\section*{Correlation kinetic energy from the adiabatic-connection integrand}

\subsection*{Premises and conventions}

I use Hartree atomic units, so lengths are in bohr and energies in hartree. I fix an $N$-electron density $n(\mathbf r)$. For each coupling $\lambda\ge 0$ I let $\Psi_\lambda$ minimise $\langle \hat T+\lambda\hat V_{ee}\rangle$ over all normalised antisymmetric wavefunctions that have this density. I write
\begin{equation}
T_\lambda=\langle\Psi_\lambda|\hat T|\Psi_\lambda\rangle,\qquad
V_\lambda=\langle\Psi_\lambda|\hat V_{ee}|\Psi_\lambda\rangle,\qquad
F_\lambda=T_\lambda+\lambda V_\lambda .
\end{equation}
My premises are that these minimisers exist, that $T_\lambda$ and $V_\lambda$ are continuous on $[0,1]$, and that both are continuously differentiable on $(0,1)$. A prime on $T$, $V$ or $W$ means $d/d\lambda$.

With the Hartree energy
\begin{equation}
U=\frac12\iint\frac{n(\mathbf r)\,n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r',
\end{equation}
which depends on the density alone, I define the integrand and the energies
\begin{equation}
W_\lambda=V_\lambda-U,\qquad E_{xc}=F_1-T_0-U,\qquad E_x=W_0,
\label{defs}
\end{equation}
\begin{equation}
E_c=E_{xc}-W_0,\qquad T_c=T_1-T_0,\qquad U_c=W_1-W_0 .
\label{defc}
\end{equation}
Here $T_0$ is the noninteracting kinetic energy $T_s[n]$. Inserting $F_1=T_1+V_1$ into \eqref{defs} gives $E_{xc}=T_c+W_1$, hence
\begin{equation}
T_c=E_{xc}-W_1,\qquad E_c=T_c+U_c .
\label{split}
\end{equation}

\subsection*{Stationarity along the path}

I hold $\lambda$ in $(0,1)$ and insert the minimiser of another coupling $\mu$ as a trial function. It has the same density, so it is admissible, and
\begin{equation}
T_\mu+\lambda V_\mu\;\ge\;T_\lambda+\lambda V_\lambda .
\label{trial}
\end{equation}
The left side, as a function of $\mu$, has an interior minimum at $\mu=\lambda$. Its derivative vanishes there. Since $U$ is fixed, $V'_\lambda=W'_\lambda$, and
\begin{equation}
\frac{dT_\lambda}{d\lambda}=-\lambda\,\frac{dW_\lambda}{d\lambda}.
\label{stat}
\end{equation}

The sign of $W'$ follows from the same inequality. I add \eqref{trial} to its copy with $\lambda$ and $\mu$ exchanged. The kinetic terms cancel and leave
\begin{equation}
(\lambda-\mu)(V_\lambda-V_\mu)\le 0 ,
\end{equation}
so $W_\lambda$ does not increase with $\lambda$, and $W'_\lambda\le0$.

Differentiating $F_\lambda$ and using \eqref{stat} gives $F'_\lambda=T'_\lambda+\lambda V'_\lambda+V_\lambda=V_\lambda$. I integrate from 0 to 1, with $F_0=T_0$, and subtract $U$:
\begin{equation}
E_{xc}=\int_0^1 W_\lambda\,d\lambda .
\label{ac}
\end{equation}

\subsection*{The two weighted integrals}

Integrating \eqref{stat} over the path gives the correlation kinetic energy:
\begin{equation}
T_c=-\int_0^1\lambda\,W'_\lambda\,d\lambda\;\ge\;0 .
\label{tc}
\end{equation}
Integration by parts returns $-W_1+\int_0^1W_\lambda\,d\lambda$, which is $E_{xc}-W_1$, in agreement with \eqref{split}. The boundary term at $\lambda=0$ vanishes because $W_\lambda$ is continuous there.

For the correlation energy I add $U_c=\int_0^1W'_\lambda\,d\lambda$ to \eqref{tc}:
\begin{equation}
E_c=\int_0^1(1-\lambda)\,W'_\lambda\,d\lambda\;\le\;0 .
\label{ec}
\end{equation}
The same slope thus enters $T_c$ with weight $\lambda$ and $E_c$ with weight $1-\lambda$.

\paragraph{Linear integrand.} If $W'_\lambda$ is constant, both weights integrate to $1/2$. Then $E_c=U_c/2$ and $T_c=-E_c$.

\paragraph{Convex integrand.} If $W_\lambda$ is convex, $g(\lambda)=-W'_\lambda$ is nonnegative and nonincreasing. Since $\int_0^1(\tfrac12-\lambda)\,d\lambda=0$, I may subtract the constant $g(\tfrac12)$:
\begin{equation}
\frac{|U_c|}{2}-T_c=\int_0^1\left(\tfrac12-\lambda\right)\left[g(\lambda)-g(\tfrac12)\right]d\lambda\;\ge\;0 .
\end{equation}
Below $\lambda=\tfrac12$ both factors are nonnegative, and above it both are nonpositive. Therefore
\begin{equation}
T_c\le\frac{|U_c|}{2},\qquad -E_c=|U_c|-T_c\ge\frac{|U_c|}{2}\ge T_c .
\label{bound}
\end{equation}

\subsection*{Coordinate scaling and the uniform gas}

I scale the density to $n_\gamma(\mathbf r)=\gamma^3n(\gamma\mathbf r)$ with $\gamma>0$, and scale each wavefunction accordingly. This multiplies $\langle\hat T\rangle$ by $\gamma^2$ and $\langle\hat V_{ee}\rangle$ by $\gamma$, so the quantity to minimise becomes
\begin{equation}
\gamma^2\langle\hat T\rangle+\lambda\gamma\langle\hat V_{ee}\rangle
=\gamma^2\left\langle\hat T+\frac{\lambda}{\gamma}\hat V_{ee}\right\rangle .
\end{equation}
The minimiser for $n_\gamma$ at coupling $\lambda$ is the scaled minimiser for $n$ at coupling $\lambda/\gamma$. Because $U[n_\gamma]=\gamma U[n]$,
\begin{equation}
W_\lambda[n_\gamma]=\gamma\,W_{\lambda/\gamma}[n].
\label{scale}
\end{equation}
At $\lambda=0$ this reads $W_0[n_\gamma]=\gamma W_0[n]$, so the correlation part $W_\lambda-W_0$ obeys \eqref{scale} too.

For the uniform gas I define $r_s$ by $4\pi r_s^3/3=1/n$. I assume that the correlation integrand per electron has a thermodynamic limit $w_\lambda(r_s)$, that this limit preserves \eqref{scale} and the coupling integral, and that $w_1$ is continuous for $r_s>0$. Scaling by $\gamma$ turns $r_s$ into $r_s/\gamma$. The choice $\gamma=\lambda$ then gives $w_\lambda(r_s)=\lambda\,w_1(\lambda r_s)$. With $x=\lambda r_s$ the correlation energy per electron is
\begin{equation}
\varepsilon_c(r_s)=\int_0^1\lambda\,w_1(\lambda r_s)\,d\lambda
=\frac1{r_s^2}\int_0^{r_s}x\,w_1(x)\,dx .
\end{equation}
I multiply by $r_s^2$, differentiate, and divide by $r_s$:
\begin{equation}
w_1(r_s)=2\varepsilon_c+r_s\frac{d\varepsilon_c}{dr_s}.
\end{equation}
The per-electron form of $T_c=E_c-U_c$ is $t_c=\varepsilon_c-w_1$, hence
\begin{equation}
t_c=-\varepsilon_c-r_s\frac{d\varepsilon_c}{dr_s}=-\frac{d(r_s\varepsilon_c)}{dr_s}.
\end{equation}

\subsection*{Illustration: model densities for H$^-$ and Li$^+$}

I represent each ion by the two-electron singlet density
\begin{equation}
n_\zeta(r)=\frac{2\zeta^3}{\pi}e^{-2\zeta r},
\end{equation}
which is the density $n_{\zeta=1}$ scaled by $\gamma=\zeta$. To choose $\zeta$ I place both electrons in the orbital $\varphi=\sqrt{n_\zeta/2}$. Their mutual repulsion is that of two spherical clouds with radial distribution $p(r)=4\zeta^3r^2e^{-2\zeta r}$:
\begin{equation}
J=2\int_0^\infty\frac{p(r)}{r}\left[\int_0^r p(s)\,ds\right]dr=\frac{5\zeta}{8}.
\end{equation}
The kinetic energy is $\zeta^2$ and the nuclear attraction is $-2Z\zeta$. Minimising $\zeta^2-2Z\zeta+5\zeta/8$ gives $\zeta=Z-5/16$, with $Z=1$ for H$^-$ and $Z=3$ for Li$^+$.

This doubly occupied orbital reaches equality in the Hoffmann-Ostenhof bound $\langle\hat T\rangle\ge\frac12\int|\nabla\sqrt n|^2d^3r$, so it is a valid $\Psi_0$. With $V_0=J$ and $U=2J$ I get $W_0=-5\zeta/8$.

For the correlation part at $\zeta=1$ and coupling $\kappa\ge0$ I prescribe the model curve $-a\kappa/(1+b\kappa)$, with assumed parameters $a=0.09$ hartree and $b=0.3$. Equation \eqref{scale} carries it to both ions:
\begin{equation}
W_\lambda=-\frac{5\zeta}{8}-\frac{a\lambda}{1+\beta\lambda},\qquad
W'_\lambda=-\frac{a}{(1+\beta\lambda)^2},\qquad \beta=\frac b\zeta .
\end{equation}
The slope increases with $\lambda$, so the curve is convex and \eqref{bound} applies. The integrals \eqref{tc} and \eqref{ec} become
\begin{equation}
T_c=\frac{a}{\beta^2}\left[\ln(1+\beta)-\frac{\beta}{1+\beta}\right],\qquad
E_c=-\frac{a}{\beta^2}\left[\beta-\ln(1+\beta)\right],
\end{equation}
and $U_c=-a/(1+\beta)$. Energies in the table are in hartree.

\begin{center}
\begin{tabular}{lrr}
\hline
Quantity & H$^-$ model & Li$^+$ model\\
\hline
$\zeta$ & $0.6875$ & $2.6875$\\
$\beta$ & $0.4364$ & $0.1116$\\
$W_0$ & $-0.4297$ & $-1.6797$\\
$W_1$ & $-0.4923$ & $-1.7606$\\
$E_{xc}$ & $-0.4648$ & $-1.7216$\\
$E_c$ & $-0.0351$ & $-0.0419$\\
$T_c$ & $0.0276$ & $0.0391$\\
$|U_c|/2$ & $0.0313$ & $0.0405$\\
$T_c/|E_c|$ & $0.785$ & $0.932$\\
\hline
\end{tabular}
\end{center}

In electronvolts the model correlation kinetic energies are $0.750$ eV for H$^-$ and $1.06$ eV for Li$^+$. Both satisfy $T_c<|U_c|/2$. The Li$^+$ model has the smaller $\beta$ and the larger ratio $T_c/|E_c|$; as $\beta\to0$ the integrand becomes linear and the ratio tends to 1. These values belong to the prescribed curve and its assumed parameters.

The correlation part $W_\lambda-W_0$ of the model integrand is plotted against $\lambda$ for both ions and for the linear limit $\beta\to0$, with $a=0.09$ hartree and $b=0.3$ held fixed. For H$^-$, the area between the curve and the horizontal line at $U_c$ is $T_c$, and the area between the curve and zero is $|E_c|$. The Li$^+$ curve lies closer to the linear limit, for which the two areas are equal.

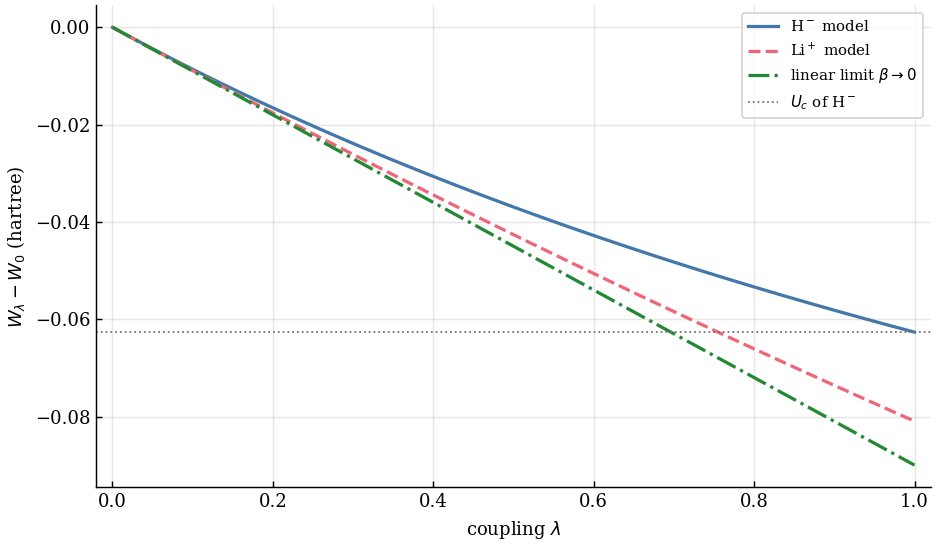

